Dear colleague,

In the model below, silicon that reaches a growing GaN surface from heated quartz is either buried or desorbed. Two of your runs at different growth rates then fix both the silicon supply and its division between these two exits.

**Problem**

In a model reactor, quartz at a fixed temperature supplies silicon to a GaN surface held at $T_1$ = 1300 K. Let $F$ be the number of silicon atoms that stick per unit area and time. Two runs give these made-up steady-state readings:

| Run | Growth rate $G$ (nm/s) | Silicon concentration $C$ (cm⁻³) |
|---|---|---|
| 1 | 3 | 4.2 × 10¹⁶ |
| 2 | 30 | 1.1 × 10¹⁶ |

I ask you to adopt four premises.

1. The silicon enters a well-mixed surface layer of assumed thickness $a$ = 0.25 nm, and is so dilute that $F$ does not depend on the amount already there.
2. Each silicon atom in this layer desorbs with a first-order rate constant $k_d$ and does not return.
3. The crystal left behind by the advancing layer inherits the layer's concentration, and silicon does not diffuse in it.
4. Changing $G$ leaves $F$, $a$ and $k_d$ unchanged.

(a) Derive $C(G)$ and its limits for fast and slow growth.

(b) Find $F$, $k_d$ and the fraction of silicon buried in each run.

(c) Find the growth rate that gives $C_t$ = 5.0 × 10¹⁵ cm⁻³.

(d) Find both concentrations when the substrate is heated to $T_2$ = 1350 K at unchanged $F$, $a$ and growth rates. Take $k_d\propto\exp(-E_d/k_BT)$, with Boltzmann's constant $k_B$ and an assumed desorption energy $E_d$ = 2.5 eV.

**Solution**

**(a)** Let $n$ be the number of silicon atoms per unit area in the surface layer, so that its concentration is $n/a$. In a time $dt$ the lower boundary of the layer advances by $G\,dt$ and buries $(n/a)G\,dt$ atoms per unit area, while $k_d n\,dt$ desorb and $F\,dt$ arrive. Hence

$$\frac{dn}{dt}=F-k_d n-\frac{G}{a}\,n ,$$

with every term in cm⁻² s⁻¹. For constant coefficients and an initial value $n_0$,

$$n(t)=F\tau+(n_0-F\tau)\,e^{-t/\tau},\qquad \frac1\tau=k_d+\frac Ga .$$

The thickness grown in one relaxation time is $G\tau=aG/(G+ak_d)$, which is less than $a$. Once a thickness of many times $a$ has grown, $n$ has therefore settled at $F\tau$, and the crystal receives $C=F\tau/a$:

$$\boxed{C=\frac{F}{G+ak_d}}$$

The product $G_*=ak_d$ is a velocity, the growth rate at which burial and desorption remove equal numbers of atoms. The buried flux is $CG$, so the buried fraction is

$$\eta=\frac{CG}{F}=\frac{G}{G+G_*}=-\frac{d\ln C}{d\ln G}.$$

You can thus read $\eta$ from the slope of a log–log plot of $C$ against $G$.

For $G\gg G_*$, $\eta$ tends to 1 and $C\simeq F/G$: a fixed supply is diluted in the growing crystal. For $G\ll G_*$, desorption balances arrival, $n\simeq F/k_d$, and $C$ approaches the plateau $C_0=F/G_*$, independent of $G$.

**(b)** Both runs have the same $F$, so $C_1(G_1+G_*)=C_2(G_2+G_*)$ and

$$G_*=\frac{C_2G_2-C_1G_1}{C_1-C_2}.$$

With $G_2>G_1$, a positive $G_*$ requires $1<C_1/C_2<G_2/G_1$. The readings satisfy this, since the two ratios are 3.82 and 10.

The buried fluxes are $C_1G_1$ = 1.26 × 10¹⁰ cm⁻² s⁻¹ and $C_2G_2$ = 3.30 × 10¹⁰ cm⁻² s⁻¹. For the model they give

$G_*$ = (2.04 × 10¹⁰ cm⁻² s⁻¹)/(3.10 × 10¹⁶ cm⁻³) = 6.58 × 10⁻⁷ cm/s = 6.58 nm/s,

$F=C_1(G_1+G_*)$ = (4.2 × 10¹⁶ cm⁻³)(9.58 × 10⁻⁷ cm/s) = 4.02 × 10¹⁰ cm⁻² s⁻¹,

$k_d=G_*/a$ = (6.58 nm/s)/(0.25 nm) = 26.3 s⁻¹.

The assumed thickness enters $k_d$, but neither $G_*$ nor $F$. The plateau is $C_0$ = 6.11 × 10¹⁶ cm⁻³. The buried fractions are $\eta_1$ = 0.313 and $\eta_2$ = 0.820, so your two runs lie on opposite sides of the crossover at $\eta=1/2$.

**(c)** Solving the law for the growth rate gives

$G_t=F/C_t-G_*$ = 80.5 nm/s − 6.6 nm/s = 73.9 nm/s.

If you scaled run 2 as $1/G$, you would choose $C_2G_2/C_t$ = 66.0 nm/s and obtain 5.54 × 10¹⁵ cm⁻³. This exceeds the target because faster growth also raises the buried fraction.

**(d)** Heating multiplies $k_d$, and with it $G_*$, by

$$r=\exp\left[\frac{E_d}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right].$$

With $E_d/k_B$ = 2.90 × 10⁴ K and $1/T_1-1/T_2$ = 2.85 × 10⁻⁵ K⁻¹, we have $r$ = 2.29. The new concentration $C'$ obeys

$$\frac{C'}{C}=\frac{G+G_*}{G+rG_*}=\frac{1}{\eta+r(1-\eta)},$$

where $\eta$ is the buried fraction at $T_1$. In the model, run 1 falls by a factor 0.531 to 2.23 × 10¹⁶ cm⁻³, and run 2 by a factor 0.812 to 8.93 × 10¹⁵ cm⁻³.

The ratio $C'/C$ tends to $1/r$ in slow growth and to 1 in fast growth, so a hotter substrate removes a larger share of the silicon from your slower run. Reducing the supply from the quartz lowers $C$ in proportion to $F$ at every growth rate.

Heating multiplies $G_*$ by $r$, and the plot shows the effect on $C(G)$ by comparing $T_1$ = 1300 K with $T_2$ = 1350 K at fixed $F$ = 4.02 × 10¹⁰ cm⁻² s⁻¹ and the assumed $E_d$ = 2.5 eV. At $T_1$ your two runs lie on either side of $G_*$ = 6.58 nm/s, where the plateau $C_0$ meets the dilution limit $F/G$. At $T_2$ the plateau is lower by the factor $r$ = 2.29, while in fast growth both curves approach the same line $F/G$.

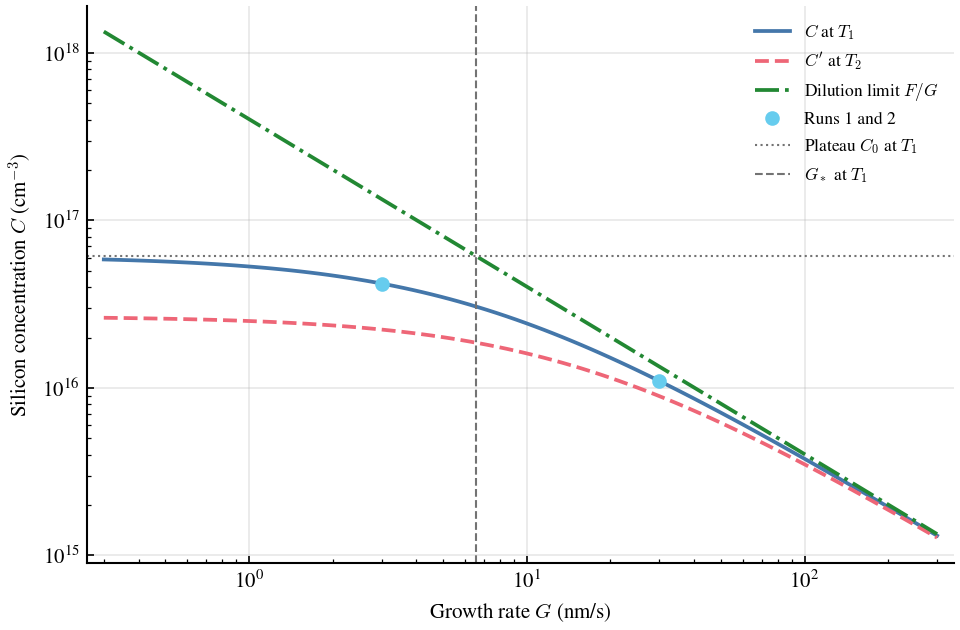

